Dear colleague,

From three timings of your clock tree we can infer its heavily loaded side branch. Take a linear, lumped model: an ideal unit step drives the clock sink A, of grounded capacitance $C_A$, through a known trunk resistance $R$ = 200 Ω. From A, a branch of resistance $r$ leads to the grounded load $C_B$ at node B. Both capacitors start discharged.

With node voltages $V_i$, write $S_i=1-V_i$. The 50 percent delay $m_i$ solves $S_i(m_i)=1/2$; the Elmore delay is the area $T_i=\int_0^\infty S_i\,dt$. Your readings, made up for this exercise and rounded, are $m_A$ = 8.4 ps, $T_A$ = 112 ps and $T_B$ = 405 ps, with independent standard errors of 2 percent each. I treat $R$ as error-free.

**The bound.** With $a=RC_A$ and $z=rC_B$, Kirchhoff's current law gives the transfer functions

$$H_A=(1+sz)H_B,\qquad H_B=\frac1{1+s(a+RC_B+z)+s^2az}.$$

Since $T_i=-H_i'(0)$, we have $T_A=a+RC_B$ and $T_B=T_A+z$. The time constants are

$$\tau_\pm=\tfrac12\left(T_B\pm\sqrt{T_B^2-4az}\right).$$

Because $(z-\tau_+)(z-\tau_-)=-zRC_B<0$, the weight $w=(\tau_+-z)/(\tau_+-\tau_-)$ lies between 0 and 1. Laplace inversion gives

$$S_A=we^{-t/\tau_+}+(1-w)e^{-t/\tau_-},$$

$$S_B=\frac1{\tau_+-\tau_-}\int_{\tau_-}^{\tau_+}\left(1+\frac t\tau\right)e^{-t/\tau}\,d\tau.$$

Both fall monotonically from 1 to 0, so each impulse response $-dS_i/dt$ is a probability density with mean $T_i$ and median $m_i$. The variances, $(\ln H_i)''(0)$, are $\sigma_B^2=\tau_+^2+\tau_-^2$ and $\sigma_A^2=\sigma_B^2-z^2$.

For $x>0$, $xe^{-x}<1/2$ and $x(1+x)e^{-x}<1$, as their maxima at $x=1$ and $x=(1+\sqrt5)/2$ show. Setting $x=t/\tau$ and using $T_A=w\tau_++(1-w)\tau_-$ and $T_B=\tau_++\tau_-$ yields $S_i(t)<T_i/(2t)$. At $t=m_i$ this says $m_i<T_i$. Cantelli's inequality, valid for any distribution of finite variance, adds $m_i\ge T_i-\sigma_i$. Hence, at both nodes and for any positive element values,

$$\max(0,\,T_i-\sigma_i)\le m_i<T_i.$$

**The inversion.** Through this bound, your 50 percent reading requires $C_A+C_B>m_A/R$ = 42 fF. The area supplies the total itself: $T_A/R$ = 560 fF.

The two areas fix $z=T_B-T_A$, leaving $a$ as the unknown in

$$F(a;T_A,T_B,m_A)=S_A(m_A)-\tfrac12=0.$$

A numerical scan of $0<a<T_A$ finds one root, $a$ = 10.1 ps. Then

$$C_A=\frac aR,\qquad C_B=\frac{T_A-a}R,\qquad r=\frac{T_B-T_A}{C_B},$$

with the values tabulated below. The slow mode has weight $w$ = 0.27, too little to hold $S_A$ above one half, yet supplies 95 percent of $T_A$. That is why $T_A$ exceeds $m_A$ more than tenfold.

The split of $S_A$ into a fast and a slow mode shows in the plot of $S_A$ and $S_B$ for the fitted elements, on a logarithmic time axis. The fast mode, with $\tau_-$ = 7.5 ps, carries $S_A$ through one half at $m_A$ and leaves it on the shoulder $we^{-t/\tau_+}$, which lasts for times of order $\tau_+$ = 400 ps and holds most of the area $T_A$. The side load has no such early drop: $S_B$ falls on the slow scale alone.

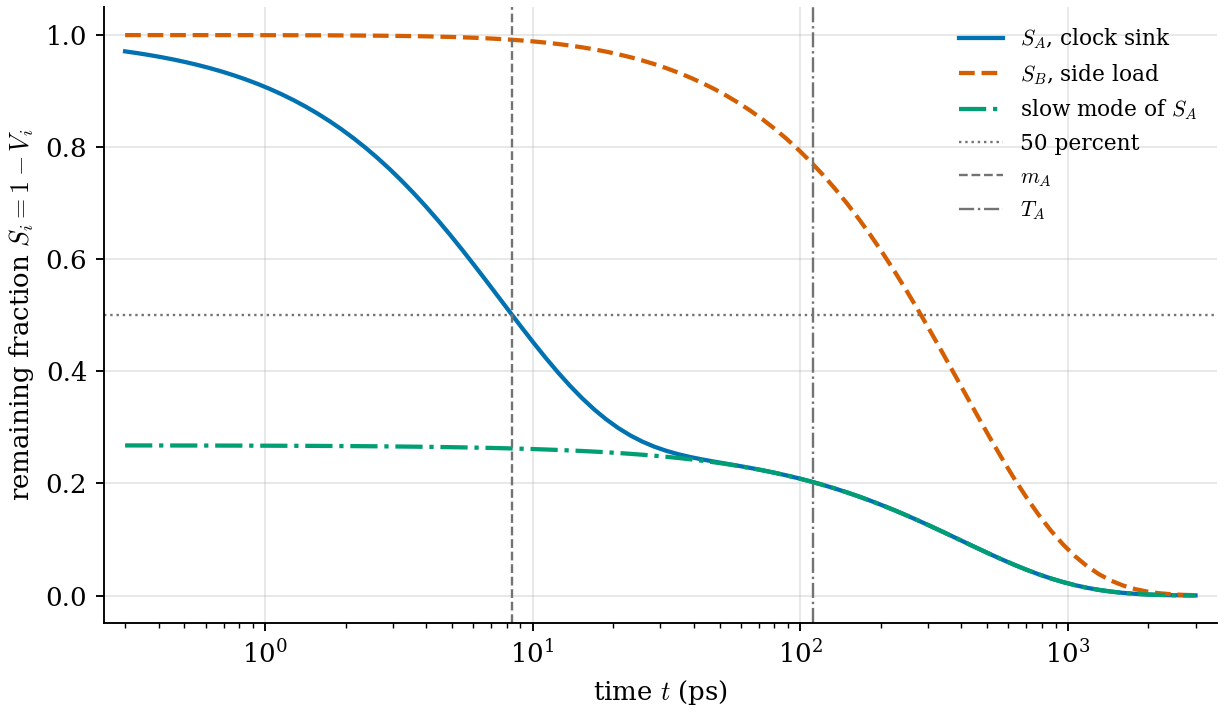

**The errors.** Let $y$ run over the three readings. Differentiating $F=0$ and the formulas above gives, to first order,

$$\delta a=-\sum_y\frac{\partial F/\partial y}{\partial F/\partial a}\,\delta y,\qquad \frac{\delta C_A}{C_A}=\frac{\delta a}a,$$

$$\frac{\delta C_B}{C_B}=\frac{\delta T_A-\delta a}{T_A-a},\qquad \frac{\delta r}r=\frac{\delta T_B-\delta T_A}{T_B-T_A}-\frac{\delta C_B}{C_B}.$$

Collecting terms gives each parameter $P$ its sensitivities $k_y=\partial\ln P/\partial\ln y$. By independence, its relative standard error is that of one reading times $(\sum_y k_y^2)^{1/2}$.

| Parameter | Value | $k_{T_A}$ | $k_{T_B}$ | $k_{m_A}$ | Error (percent) |
|---|---|---|---|---|---|
| $C_A$ | 50.6 fF | -0.32 | 0.30 | 1.02 | 2.2 |
| $C_B$ | 509 fF | 1.13 | -0.03 | -0.10 | 2.3 |
| $r$ | 575 Ω | -1.51 | 1.41 | 0.10 | 4.1 |

Thus the sink capacitance responds most to $m_A$, the side load to $T_A$, and $r$ is the least well determined.

At A, $\sigma_A$ = 269 ps exceeds $T_A$, so the lower bound is zero. At B the fitted model predicts a delay you can check: $m_B$ = 283 ps, between the bounds 7.4 ps and 405 ps.